How does the gas heat loss of a Pirani wire pass from molecular to continuum conduction?

QUESTION

A thin tungsten wire of radius a runs along the axis of a tube of radius b on a sputter tool. The wire is held slightly hotter than the tube, and argon at pressure p fills the space between them. Counting molecules gives me a heat loss proportional to p. Fourier's law gives me a heat loss that does not contain p. How do I get one formula with both limits, where does the response turn over, and what does the formula give at process pressure and during an argon vent?

ANSWER

The two calculations describe two thermal resistances in series. One is the exchange of energy between the wire surface and the molecules that strike it; this resistance falls as 1/p. The other is conduction through the gas out to the tube; this resistance does not depend on p. Adding them gives, for the heat loss Q′ per length of wire,

Q′ = 2πk ΔT / [ ln(b/a) + k/(a h) ],

h = α p · (γ+1)/(γ−1) · √( R/(8πMT) ).

Here ΔT = T_w − T is the excess of the wire temperature T_w over the tube temperature T, k is the thermal conductivity of the gas, M its molar mass, γ its ratio of heat capacities, and α the accommodation coefficient of the wire surface. Q′ counts as positive when heat leaves the wire. The derivation follows.

PREMISES

(1) The state is steady, the wire is long, and a < b. Q′ is the heat carried by the gas; radiation and conduction into the wire supports are counted separately. There is no convection.

(2) The gas is dilute and ideal, and k depends on temperature but not on pressure.

(3) ΔT is small compared with T. All results are kept to first order in ΔT, so k and h are evaluated at T: both multiply a temperature difference, and their own variation would contribute at second order.

(4) Next to the wire lies a sheath in which molecules do not collide. Molecules enter it from gas with a Maxwell distribution at a temperature T_s. Outside the sheath Fourier's law holds. The outer edge of the sheath is placed at r = a; step 7 examines this choice.

(5) The gas next to the tube wall has the temperature T of the wall.

(6) Translational and internal energy of the molecules accommodate at the wire with the same coefficient α, where 0 < α ≤ 1.

STEP 1: HOW MANY MOLECULES STRIKE THE WIRE

Let m be the mass of a molecule, n the number density and k_B Boltzmann's constant. The wire is convex, so a molecule that leaves its surface cannot return without a collision. Each arriving molecule therefore comes from the gas at the sheath edge. Without collisions or forces the phase-space density is constant along a path (Liouville's theorem), so the arriving stream at the surface is the incoming half of the Maxwell distribution at T_s.

Let v be the velocity component towards the surface. Its distribution is

g(v) = √( m/(2πk_BT_s) ) · exp( −mv²/(2k_BT_s) ).

The number arriving per area and time is

Γ = n ∫₀^∞ v g(v) dv.

With β = m/(2k_BT_s), the integral of v·exp(−βv²) from 0 to ∞ is 1/(2β) = k_BT_s/m. Hence

Γ = n √( k_BT_s/(2πm) ).

Inserting n = p/(k_BT_s), and replacing T_s by T in this prefactor by premise (3), gives

Γ = p / √(2πmk_BT).

STEP 2: HOW MUCH ENERGY EACH MOLECULE BRINGS

Fast molecules arrive more often, so the average must be weighted with v. The integral of v³·exp(−βv²) from 0 to ∞ is 1/(2β²). The mean energy of the normal motion in the arriving stream is therefore

(m/2) · [1/(2β²)] / [1/(2β)] = m/(2β) = k_BT_s.

The two tangential components are not weighted by the flux and contribute k_BT_s/2 each. The translational energy per arriving molecule is thus 2k_BT_s, compared with (3/2)k_BT_s per molecule in the volume of the gas.

Let c_int be the internal heat capacity per molecule. In an ideal gas in equilibrium the internal state is independent of the velocity, so the flux weighting leaves the internal energy unchanged. A stream belonging to T_w and a stream belonging to T_s then differ, per molecule, by

(2k_B + c_int)(T_w − T_s).

To bring in γ, use the heat capacity per molecule at constant volume,

c_v = (3/2)k_B + c_int = k_B/(γ−1).

It follows that

2k_B + c_int = k_B/2 + k_B/(γ−1) = (k_B/2)·(γ+1)/(γ−1).

STEP 3: THE HEAT FLUX AT THE WIRE SURFACE

In the steady state as many molecules leave the surface as arrive. Let J_in be the energy flux of the arriving stream and J_out that of the leaving stream. Let J_w be the energy flux that the leaving stream would carry, at the same number rate Γ, if it belonged fully to the wire temperature. The accommodation coefficient is defined by

α = (J_out − J_in)/(J_w − J_in).

The net heat flux q out of the wire, per area of its surface, is J_out − J_in. With step 2,

q = αΓ · (k_B/2)·(γ+1)/(γ−1) · (T_w − T_s).

This has the form q = h(T_w − T_s). Inserting Γ and using

k_B / [ 2√(2πmk_BT) ] = √( k_B/(8πmT) )

gives

h = α p · (γ+1)/(γ−1) · √( k_B/(8πmT) ).

Since R = N_A k_B and M = N_A m, the ratio k_B/m equals R/M, and this is the h stated at the top. It is proportional to p, so write h = s p with

s = α · (γ+1)/(γ−1) · √( R/(8πMT) ).

The surface of the wire has the area 2πa per length. The first relation for the heat loss is therefore

Q′ = 2πa h (T_w − T_s).   (A)

STEP 4: CONDUCTION THROUGH THE GAS

Outside the sheath no heat is produced or stored, so the same Q′ crosses each cylinder of radius r. If θ(r) is the gas temperature, Fourier's law reads

Q′ = −2πr k dθ/dr.

Divide by r and integrate from r = a, where θ = T_s, to r = b, where θ = T:

Q′ ln(b/a) = 2πk (T_s − T).   (B)

STEP 5: ELIMINATE THE GAS TEMPERATURE AT THE WIRE

Solve (A) and (B) for their temperature differences and add them. T_s cancels:

ΔT = (T_w − T_s) + (T_s − T)
   = Q′/(2πa h) + Q′ ln(b/a)/(2πk)
   = [Q′/(2πk)] · [ ln(b/a) + k/(a h) ].

Solving for Q′ gives the stated formula.

The quotient k/h is a length. At the wire surface q = −k dθ/dr, so T_w − T_s = (k/h)·|dθ/dr|. The gas temperature thus jumps at the surface by the amount it would change over the distance k/h at the local gradient. This distance grows as 1/p when the pressure falls.

STEP 6: THE SHAPE OF THE RESPONSE

Insert h = s p and define

Q∞ = 2πk ΔT / ln(b/a),

p_h = k / [ a s ln(b/a) ].

Multiplying numerator and denominator of the formula by p/ln(b/a) gives

Q′ = Q∞ · p/(p + p_h).

This form shows the following:

• For p → 0, Q′/p → Q∞/p_h = 2πa s ΔT. The loss is linear in p, and k has dropped out of the slope.

• For p → ∞, Q′ → Q∞. The loss saturates, and α has dropped out.

• At p = p_h the loss is half of Q∞, and the two resistances are equal.

• The temperature jump at the wire is T_w − T_s = ΔT · p_h/(p + p_h). It takes up the whole of ΔT in the low-pressure limit and vanishes in the high-pressure limit.

• On a logarithmic pressure axis the slope is dQ′/d(ln p) = Q∞ p p_h/(p + p_h)². Because (p + p_h)² ≥ 4p p_h, with equality at p = p_h, the curve is steepest at p_h, where the slope is Q∞/4.

The wire radius shifts the turnover through the product a ln(b/a) in the denominator of p_h. Its derivative with respect to a is ln(b/a) − 1, which is positive when b/a > e. Under that condition a thinner wire has a higher p_h, and its linear range extends to higher pressure.

To read a pressure from a measured loss, invert the formula:

p = p_h Q′/(Q∞ − Q′).

Taking the logarithmic derivative at fixed p_h and Q∞ gives

δp/p = (1 + p/p_h) · δQ′/Q′.

A small relative error of the loss is passed on unchanged for p → 0. Above p_h it is magnified by more than a factor of 2.

STEP 7: DOES THE POSITION OF THE SHEATH EDGE MATTER?

At low pressure the collisionless region extends well beyond the wire surface. Suppose its edge lies at r_s, with a ≤ r_s ≤ b. Steps 1 to 3 still hold, because they used straight flight from the edge to a convex wire. In step 4 the integration starts at r_s, so ln(b/a) becomes ln(b/r_s). This logarithm lies between 0 and ln(b/a), and therefore

2πk ΔT/[ ln(b/a) + k/(a h) ] ≤ Q′ ≤ 2πa h ΔT.

Divided by p, both bounds tend to 2πa s ΔT for p → 0. The low-pressure slope is thus independent of where the edge is placed. The ratio of the upper bound to the lower bound is 1 + p/p_h.

For p → ∞, take the distance r_s − a proportional to the mean free path, which varies as 1/p at fixed temperature. Then r_s → a, and the loss tends to the same Q∞.

STEP 8: WHAT THE ARRIVING STREAM DECIDES

Both limits are now secured, but the pressure of the turnover depends on premise (4). To see how, replace the undisturbed arriving stream by Maxwell's assumption for a gas that conducts heat right up to the surface: the arriving stream carries half of the heat flux. It then brings q/2 less energy than a Maxwell stream at T_s. The difference J_w − J_in grows by q/2, and the definition of α gives

q = h(T_w − T_s) + αq/2,

q = [2/(2 − α)] · h(T_w − T_s).

Under this assumption h is multiplied by 2/(2 − α), and p_h is multiplied by (1 − α/2). The plateau Q∞ stays the same. The low-pressure slope would rise by the factor 2/(2 − α), which contradicts step 3 for molecules that fly undisturbed from the tube to the wire. Premise (4) therefore gives the correct slope at low pressure. Near the plateau, where Q′ = Q∞(1 − p_h/p) to first order in 1/p, the coefficient of 1/p depends on which of the two assumptions is made.

NUMERICAL ILLUSTRATION: A TUNGSTEN WIRE IN ARGON ON A SPUTTER TOOL

The tube is at T = 300 K and the wire is 10 K hotter. The argon atom has the mass 39.95 amu. A monatomic gas without internal excitation has c_int = 0, so γ = 5/3 and (γ+1)/(γ−1) = 4.

The remaining inputs are assumed parameters of a model gauge: wire radius a = 5 µm, tube radius b = 5 mm, gas conductivity k = 0.018 W/(m K), and accommodation coefficient α = 0.8. The wire enters through its radius, its temperature and α, so no bulk property of tungsten is needed. The results belong to this model.

The intermediate quantities are

ln(b/a) = 6.91
s = 0.532 W/(m² K Pa)
Q∞ = 164 mW/m
p_h = 980 Pa

Three argon pressures then give:

Sputtering, p = 0.5 Pa
   h = 0.266 W/(m² K)
   Q′ = 0.0835 mW/m
   temperature jump at the wire = 9.99 K
   error factor 1 + p/p_h = 1.0005

Partial vent, p = 1000 Pa
   h = 532 W/(m² K)
   Q′ = 82.7 mW/m
   temperature jump at the wire = 4.95 K
   error factor 1 + p/p_h = 2.02

Full vent, p = 100000 Pa
   h = 5.32 × 10⁴ W/(m² K)
   Q′ = 162 mW/m
   temperature jump at the wire = 0.0971 K
   error factor 1 + p/p_h = 103

At the sputtering pressure the bounds of step 7 differ by 0.051 percent, so the position of the sheath edge hardly affects the loss. At full vent the loss has reached 99.0 percent of the plateau, and a relative error of the measured loss reappears in the pressure magnified by the factor listed.

Step 6 is illustrated by the plot of Q′ against argon pressure for this model gauge, with T = 300 K, ΔT = 10 K, a = 5 µm, b = 5 mm, k = 0.018 W/(m K) and α = 0.8 held fixed. The full formula follows the molecular limit at low pressure and bends over to the plateau Q∞ at high pressure. The two limits cross at p_h = 980 Pa, where the actual loss is half of either.

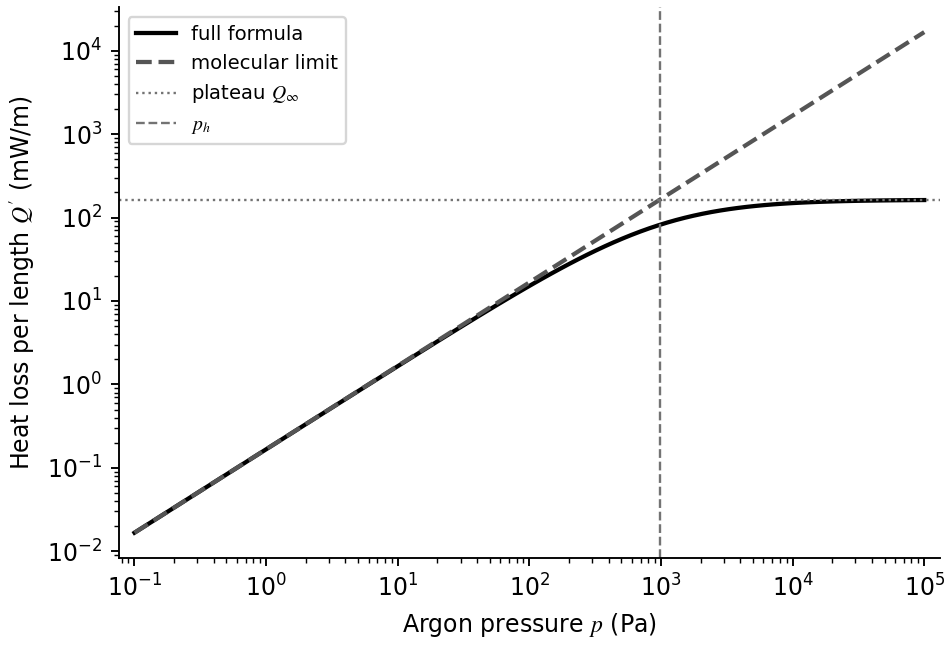

The turnover pressure carries the uncertainty found in step 8: Maxwell's assumption for the arriving stream would move p_h from 980 Pa to 588 Pa. For this model gauge, the sputtering pressure lies on the linear part of the response under either assumption, and the full vent lies near the plateau.